# Response of a surface insulation resistance comb to changes of layout and film

## Question

A surface insulation resistance (SIR) comb on a polyimide flex circuit has $N$ = 21 fingers in all, connected alternately to two bus bars. The gap is $g$ = 318 µm, the finger width is $w=g$, and neighbouring fingers overlap over $l$ = 20 mm. The bias is $V$ = 10 V. A model surface film has an assumed sheet resistance $R_s$ = 1.0 × 10¹² Ω per square.

Predict the sign and size of the change in the resistance $R$, then calculate it, for each change below. Each starts from the original comb, at the same bias.

1. The number of fingers is doubled.
2. Every lateral dimension is halved.
3. Finger width and gap are halved, and the original footprint is refilled with fingers.
4. The metal is over-etched.
5. One electrode is displaced sideways.
6. The humidity rises.
7. A conducting residue covers part of the film, either across or along the fingers.

## Premises and working formula

- The film is ohmic, isotropic and in a steady state. It is uniform except in change 7.
- Each electrode is an equipotential, with no voltage drop at its contact with the film.
- In the model the polyimide carries no current.
- The gaps are narrow, $g\ll l$, and leakage at the finger ends is neglected: current flows in the overlap rectangles and does not cross their ends.

Take one gap, with $0<x<g$ across it and $0<y<l$ along it. The current per unit width is $\mathbf{j}=-\nabla\varphi/R_s$, and charge conservation gives $\nabla^2\varphi=0$. The solution with $\varphi=0$ at $x=0$, $\varphi=V$ at $x=g$ and no current through the ends is $\varphi=Vx/g$. The field and the current of one gap have the magnitudes

$$E=\frac{V}{g},\qquad I_1=\frac{Vl}{R_s g}.$$

A row of $N$ alternating fingers encloses $N-1$ gaps. Each carries the full bias, so the gaps are in parallel and $I=(N-1)I_1$. Hence

$$R=\frac{V}{I}=R_s\,n_\square,\qquad n_\square=\frac{g}{(N-1)\,l}.\tag{1}$$

Convention: the number of squares $n_\square$ is the length along the current divided by the total width across it. Its reciprocal counts the $g\times g$ tiles that lie in parallel.

For the original comb, $n_\square$ = 7.95 × 10⁻⁴, or 1258 tiles in parallel. The model gives $R$ = 7.95 × 10⁸ Ω, $I$ = 12.6 nA and $E$ = 31.4 V/mm.

Primes denote values after a change, and the response is $r=R'/R$. By (1), a longer current path raises $R$, while more facing edge or a more conductive film lowers it.

## 1. Twice as many fingers

**Prediction.** More gaps lie in parallel, so $R$ falls. Placing two rows of fingers side by side creates one extra gap where they meet, so $R$ ends slightly below half.

**Calculation.** At fixed $g$ and $l$,

$$r_1=\frac{N-1}{2N-1}.$$

This gives $r_1$ = 0.488. The field is unchanged.

## 2. All lateral dimensions halved

**Prediction.** The path and the facing edge shrink by the same factor. The number of squares stays the same, and so does $R$.

**Calculation.** With $g'=g/2$, $l'=l/2$ and $N$ fixed, (1) gives $r_2=1$. The field doubles to 62.9 V/mm.

## 3. Half the pitch in the same footprint

**Prediction.** The path is halved and twice as many gaps fit. Both effects lower $R$, so expect a quarter.

**Calculation.** With $w=g$ the fingers span $W=(2N-1)g$, which is 13.0 mm. The finer comb must satisfy $(2N'-1)g/2\le W$. The largest integer that does so is $N'=2N-1$, here 41 fingers. Then $N'-1=2(N-1)$, and at fixed $l$

$$r_3=\frac{g/2}{g}\,\frac{N-1}{2(N-1)}=\frac14.$$

Changes 2 and 3 have the same gap and field, yet their resistances differ by a factor of 4.

## 4. Over-etch

Every metal edge recedes by $\delta$ = 15 µm at fixed pitch.

**Prediction.** Each gap widens by $2\delta$. The tips of both electrodes retreat, so the overlap shortens by $2\delta$. Both effects raise $R$, and the gap term dominates because $g\ll l$. To first order the relative rise is $2\delta/g+2\delta/l$, or 9.6 %.

**Calculation.**

$$r_4=\frac{1+2\delta/g}{1-2\delta/l}.$$

This gives $r_4$ = 1.096. The field falls by the factor $g/(g+2\delta)$.

## 5. Sideways displacement

One electrode moves across the fingers by $s$ = 60 µm, with $s<g$. Since $N$ is odd, half the gaps become $g+s$ and half become $g-s$.

**Prediction.** Reversing $s$ exchanges the two sets of gaps, so there is no first-order effect. Conductance varies as the reciprocal of the gap, so the narrow gaps gain more than the wide ones lose. Thus $R$ falls, by a fraction of order $(s/g)^2$.

**Calculation.** Adding the conductances gives

$$\frac{1}{R'}=\frac{(N-1)\,l}{2R_s}\left(\frac{1}{g+s}+\frac{1}{g-s}\right),\qquad r_5=1-\frac{s^2}{g^2}.$$

The resistance falls by 3.56 %. Although $s$ exceeds $\delta$, this change is smaller in size than that from the over-etch. The field in the narrow gaps responds in first order: it is multiplied by $g/(g-s)$, a rise of 23.3 %.

## 6. Higher humidity

The relative humidity $H$ rises from 60 % to 85 %. Assume the model law $R_s'=R_s\,e^{-b\,\Delta H}$, with $\Delta H$ expressed as a fraction and an assumed coefficient $b$ = 20.

**Prediction.** The number of squares is fixed, so $R$ follows $R_s$ downward. It loses one decade for each step $\Delta H=(\ln 10)/b$, or 11.5 percentage points. The rise spans more than two such steps, so $R$ falls by more than two decades.

**Calculation.**

$$r_6=e^{-b\,\Delta H}.$$

The model gives $r_6$ = 0.00674 and $R'$ = 5.36 × 10⁶ Ω. The field is unchanged, because $R_s$ does not enter $\varphi$. A humidity rise of $(\ln r_4)/b$, or 0.458 percentage points, cancels the effect of the over-etch on $R$.

## 7. Residue across or along the fingers

A residue covers an assumed fraction $f$ = 0.1 of the gap area. There it lowers the sheet resistance to $R_s/k$, with an assumed $k$ = 100.

**Prediction.** A band across the fingers bridges every gap and acts as a parallel shunt. Its conductance is $fk$ times that of the clean comb, so $R$ falls to about a tenth. A stripe along each gap lies in series with clean film. It removes less than the fraction $f$ of the resistance.

**Calculation, (a) across.** The band covers a length $fl$ of the overlap. The potential $Vx/g$ still holds, since its current runs parallel to the edges of the band. Conductances add:

$$r_{7a}=\frac{1}{1-f+fk}.$$

**Calculation, (b) along.** A stripe of width $fg$ runs the full length of each gap. The same current per unit width crosses stripe and clean film, so resistances add:

$$r_{7b}=1-f+\frac{f}{k}.$$

The field in the clean part rises with the current, by the factor $1/r_{7b}$.

The model values are $r_{7a}$ = 0.0917 and $r_{7b}$ = 0.901. Their quotient is

$$\frac{r_{7b}}{r_{7a}}=1+f(1-f)\frac{(k-1)^2}{k},$$

so the bridging band gives the lower resistance for any $0<f<1$ and $k>1$. As $k\to\infty$, $r_{7a}\to0$ while $r_{7b}\to1-f$.

The plot below shows $r_{7a}$ and $r_{7b}$ on a logarithmic scale against the covered fraction $f$, at fixed $k$ = 100. Both run from 1 for the clean film to $1/k$ at full coverage, but the band across the fingers lowers $R$ steeply at small $f$, whereas the stripe along them does so only when little clean film remains in series. The two responses differ most at $f=1/2$, by a factor of 25.5.

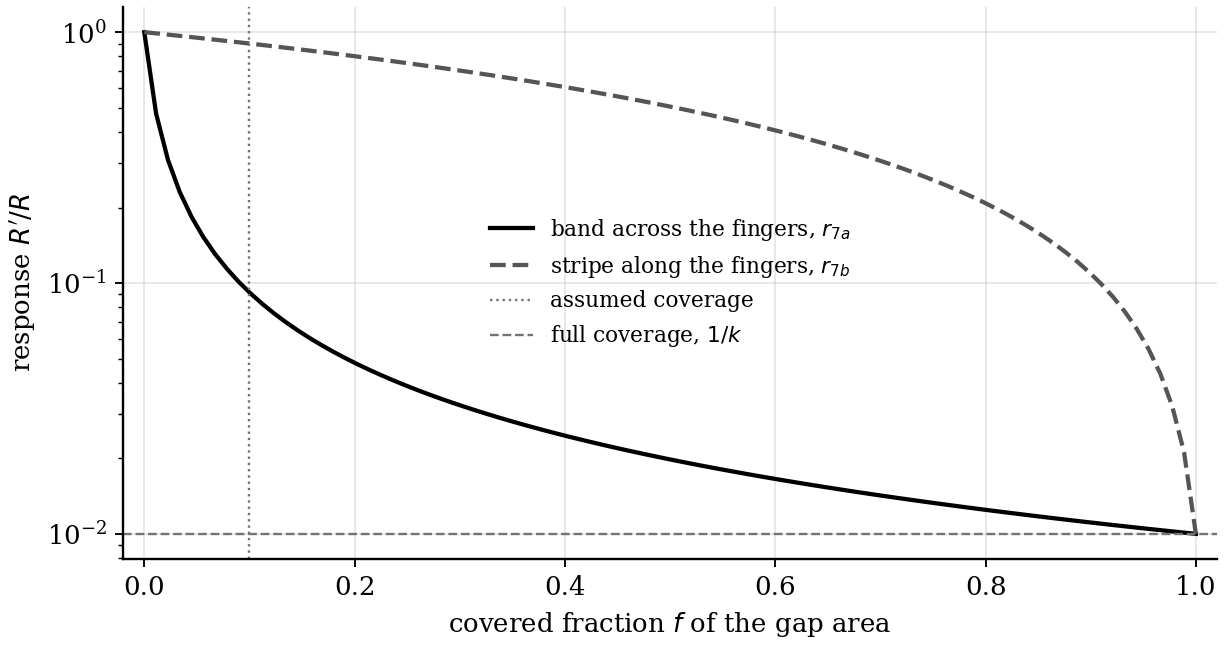

## Results

| Change | $R'/R$ | Largest field in the film, divided by $E$ |
|---|---|---|
| 1. Fingers doubled | 0.488 | 1 |
| 2. All dimensions halved | 1 | 2 |
| 3. Half pitch, same footprint | 1/4 | 2 |
| 4. Over-etch | 1.10 | 0.914 |
| 5. Displacement | 0.964 | 1.23 |
| 6. Higher humidity | 0.00674 | 1 |
| 7a. Residue across | 0.0917 | 1 |
| 7b. Residue along | 0.901 | 1.11 |

Dividing a reading $R'$ by the original $n_\square$ gives the apparent sheet resistance $rR_s$. In change 6 this is the new sheet resistance. In changes 1, 3, 4 and 5 it differs from $R_s$ although the film is unchanged. In change 7 it is an area-weighted mean of the two sheet resistances, harmonic for (a) and arithmetic for (b).

An ion of constant mobility $\mu$ drifts across a uniform gap in the time $t=g/(\mu E)=g^2/(\mu V)$. Change 2 therefore cuts this time to a quarter while leaving $R$ unchanged: equal insulation resistance does not imply equal ion transit time.